# Does every tellurium site in CdS bind a hole?

**Question.** I describe Te on a sulfur site of CdS by one number: the orbital energy on that site is shifted up by $V>0$. The host valence band is semi-elliptic with half-width $W$, and energies count from its centre. I get a level at

$$E=V+\frac{W^2}{4V}.$$

This lies above the band top $W$ for every positive $V$ except $V=W/2$. Does even a weak shift bind, then? I have two assumed shifts in mind, 0.8 eV and 1.4 eV.

---

**Answer.** No. The level exists for $V>W/2$. Below that value your formula still returns an energy, but this energy doesn't solve the bound-state condition. In the CdS model of Problem 5 the smaller shift fails to bind and the larger one binds. The five problems below build this up.

**Conventions.** The host is an infinite lattice with one orthonormal orbital per site, all sites equivalent, and one spin direction considered. Its Hamiltonian $H_0$ has a single band between a bottom $E_b$ and a top $E_t$. The density of states per site $\rho(\varepsilon)$ integrates to 1. Energies are electron energies, so a level above the top of a filled valence band can hold a bound hole.

## Problem 1: the bound-state condition

*Add $V|0\rangle\langle 0|$ to $H_0$. Which energies outside the band belong to bound states, and how much of the state sits on site 0?*

**Solution.** The Schrödinger equation reads

$$(E-H_0)|\psi\rangle = V\psi_0|0\rangle,\qquad \psi_0=\langle 0|\psi\rangle .$$

Outside the band $E-H_0$ can be inverted, so $|\psi\rangle=V\psi_0(E-H_0)^{-1}|0\rangle$. If $\psi_0$ were zero, the whole state would vanish. Projecting on site 0 and dividing by $\psi_0$ gives

$$1=V\,G_0(E),\qquad G_0(E)=\langle 0|(E-H_0)^{-1}|0\rangle=\int\frac{\rho(\varepsilon)\,d\varepsilon}{E-\varepsilon}.$$

Conversely, if this holds, $(E-H_0)^{-1}|0\rangle$ solves the equation. Its squared norm is $\int\rho\,(E-\varepsilon)^{-2}d\varepsilon=-G_0'(E)$, which is finite outside the band. Its amplitude on site 0 is $G_0(E)$, so the weight there is

$$w=\frac{G_0(E)^2}{-G_0'(E)}.$$

## Problem 2: why three dimensions have a threshold

*Take $V>0$ and a band top with $\rho\propto x^{d/2-1}$ at small depth $x=E_t-\varepsilon$, as for a quadratic band maximum in $d$ dimensions. When is there a level above the band?*

**Solution.** Above the band $G_0$ is positive, and it falls steadily to zero as $E$ grows. Its largest value is approached at the edge:

$$G_0(E_t)=\int\frac{\rho(E_t-x)}{x}\,dx .$$

Near $x=0$ the integrand goes as $x^{d/2-2}$, which is integrable if $d>2$.

- For $d=1$ or $d=2$, $G_0$ diverges at the edge, and every $V>0$ gives one level.
- For $d=3$, $G_0(E_t)$ is finite. The equation $G_0(E)=1/V$ then has one solution above the band if

$$V>V_c=\frac{1}{G_0(E_t)},$$

and none otherwise.

For $V<0$, reversing the sign of all energies gives the matching condition at the bottom: $|V|>1/|G_0(E_b)|$.

## Problem 3: how the binding energy starts

*In three dimensions let $\rho(E_t-x)\to A\sqrt{x}$ as $x\to0$. Find the binding energy $\delta=E-E_t$ just above threshold.*

**Solution.** Subtract the bound-state condition from its threshold form:

$$\frac1{V_c}-\frac1V=G_0(E_t)-G_0(E_t+\delta)=\delta\int\frac{\rho(E_t-x)}{x(x+\delta)}\,dx .$$

States at a fixed distance from the edge contribute a term of order $\delta$. Those near the edge give a larger term, of order $\sqrt\delta$. With $x=\delta s^2$ it is

$$2\sqrt\delta\,A\int_0^\infty\frac{ds}{1+s^2}=\pi A\sqrt\delta .$$

The left side is $(V-V_c)/(VV_c)$, which tends to $(V-V_c)/V_c^2$. Hence, to leading order,

$$\delta\simeq\frac{(V-V_c)^2}{\pi^2A^2V_c^4}.$$

The binding energy starts quadratically.

## Problem 4: the semi-elliptic band

*Let $\rho(\varepsilon)=\dfrac{2}{\pi W^2}\sqrt{W^2-\varepsilon^2}$ for $|\varepsilon|\le W$. Find the threshold, the level and its weight on site 0.*

**Solution.** Put $\varepsilon=W\cos\theta$. For $E>W$ write

$$E=\frac W2\left(r+\frac1r\right),\qquad 0<r<1 .$$

Each $E>W$ corresponds to one such $r$. Then

$$G_0=\frac2\pi\int_0^\pi\frac{\sin^2\theta\,d\theta}{E-W\cos\theta}
=\frac{4r}{\pi W}\int_0^\pi\frac{\sin^2\theta\,d\theta}{1-2r\cos\theta+r^2}.$$

Use the series

$$\frac{\sin\theta}{1-2r\cos\theta+r^2}=\sum_{n\ge1}r^{n-1}\sin n\theta .$$

After multiplication by $\sin\theta$ and integration, the $n=1$ term survives and gives $\pi/2$. So

$$G_0=\frac{2r}{W}.$$

The condition $1=VG_0$ becomes $rV=W/2$. Since $r<1$, a level requires

$$V>V_c=\frac W2 .$$

Inserting $r=V_c/V$ gives the level and its distance from the edge:

$$E=V+\frac{W^2}{4V},\qquad \delta=E-W=\frac{(V-V_c)^2}{V}.$$

Near threshold $\delta\simeq(V-V_c)^2/V_c$. This agrees with Problem 3, because here $A=2\sqrt2/(\pi W^{3/2})$.

For the weight, differentiate $G_0$ and $E$ with respect to $r$. This gives $-G_0'=4r^2/[W^2(1-r^2)]$, and therefore

$$w=1-r^2=1-\left(\frac{V_c}{V}\right)^2 .$$

The state spreads out over the host as $V$ falls to $V_c$.

**The false root.** For $0<V<W/2$ your energy corresponds to $r=V/V_c$, because $r$ must stay below 1. Then $VG_0=(V/V_c)^2<1$, so the condition fails. The false root enters when the square root in $G_0=2\left(E-\sqrt{E^2-W^2}\right)/W^2$ is removed by squaring.

## Problem 5: Te in CdS

*Apply this to one Te atom on a sulfur site of wurtzite CdS, with the two shifts from the question.*

**Solution.** Te and S belong to the same group, so the substitution adds no valence electron. The model keeps a shift $V$ on the one site and no long-range Coulomb term. The host has one orbital per sulfur site and a semi-elliptic density of states.

**Half-width.** I fix $W$ by matching the band edge to a single isotropic maximum with an assumed hole mass $m_h=$ 1.5 $m_e$. The wurtzite cell has volume $\sqrt3a^2c/2$ and holds two sulfur atoms, so the volume per sulfur site is

$$\Omega=\frac{\sqrt3}{4}a^2c .$$

The compiled lattice constants $a=$ 4.136 Å and $c=$ 6.714 Å (Biswas 2022) give $\Omega=$ 49.7 Å$^3$.

Down to depth $x$ there are $\Omega k^3/(6\pi^2)$ states per site, with $k^2=2x\,m_h/\hbar^2$. Differentiating with respect to $x$ gives the edge coefficient, which must equal that of Problem 4:

$$\frac{\Omega}{4\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}=\frac{2\sqrt2}{\pi W^{3/2}}
\quad\Rightarrow\quad
W=\frac{\hbar^2}{2m_h}\left(\frac{8\pi\sqrt2}{\Omega}\right)^{2/3}.$$

The result is $W=$ 2.03 eV, and the threshold is $V_c=$ 1.02 eV.

**The two shifts.**

| Quantity | $V=$ 0.8 eV | $V=$ 1.4 eV |
|---|---|---|
| $V/V_c$ | 0.788 | 1.38 |
| $E-W$ from your formula (eV) | 0.0579 | 0.106 |
| $VG_0$ at that energy | 0.621 | 1.00 |
| Bound level? | no | yes |

The larger shift puts a level 106 meV above the valence-band edge, with a fraction 0.474 of its weight on the Te site. The leading quadratic law would give 146 meV. It is too large by the factor $V/V_c$, as the two formulas for $\delta$ in Problem 4 show.

Your formula and the true top of the spectrum, both measured from the band edge, are plotted against $V$ at fixed $W=$ 2.03 eV. They coincide above $V_c$, but below it the formula rises again as $V$ falls, while the spectrum ends at the band edge. The smaller shift lies on this false branch and the larger one on the branch of bound levels.

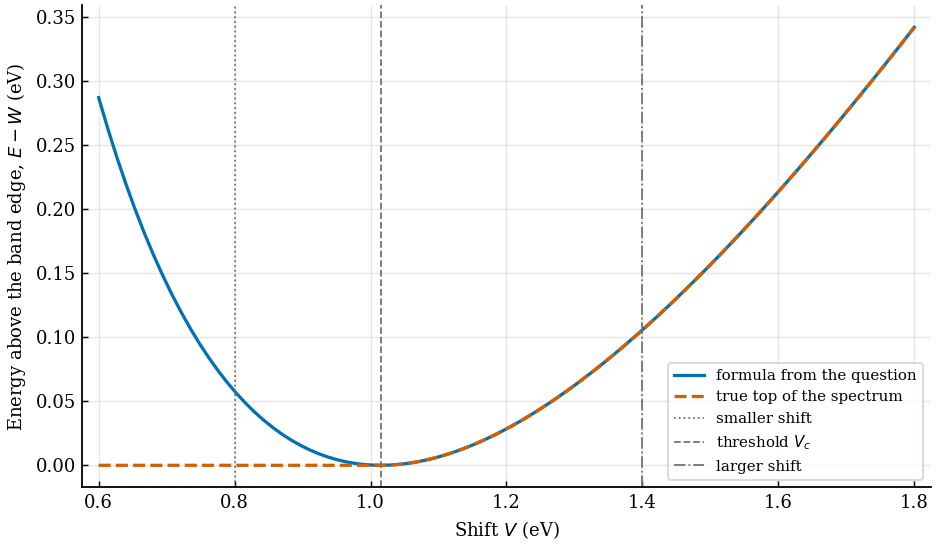

**Position in the gap.** Take the compiled band gap of 2.482 eV (Abedi 2022), leave the conduction edge in place and omit the electron–hole attraction. The model level then lies 2.38 eV below the conduction edge.

**Role of the assumed mass.** At fixed $\Omega$, $V_c$ varies as $1/m_h$. The shift of 1.4 eV therefore binds if the hole mass exceeds 1.09 $m_e$. A lighter hole means a wider band in this model, and the same Te shift then leaves no bound level.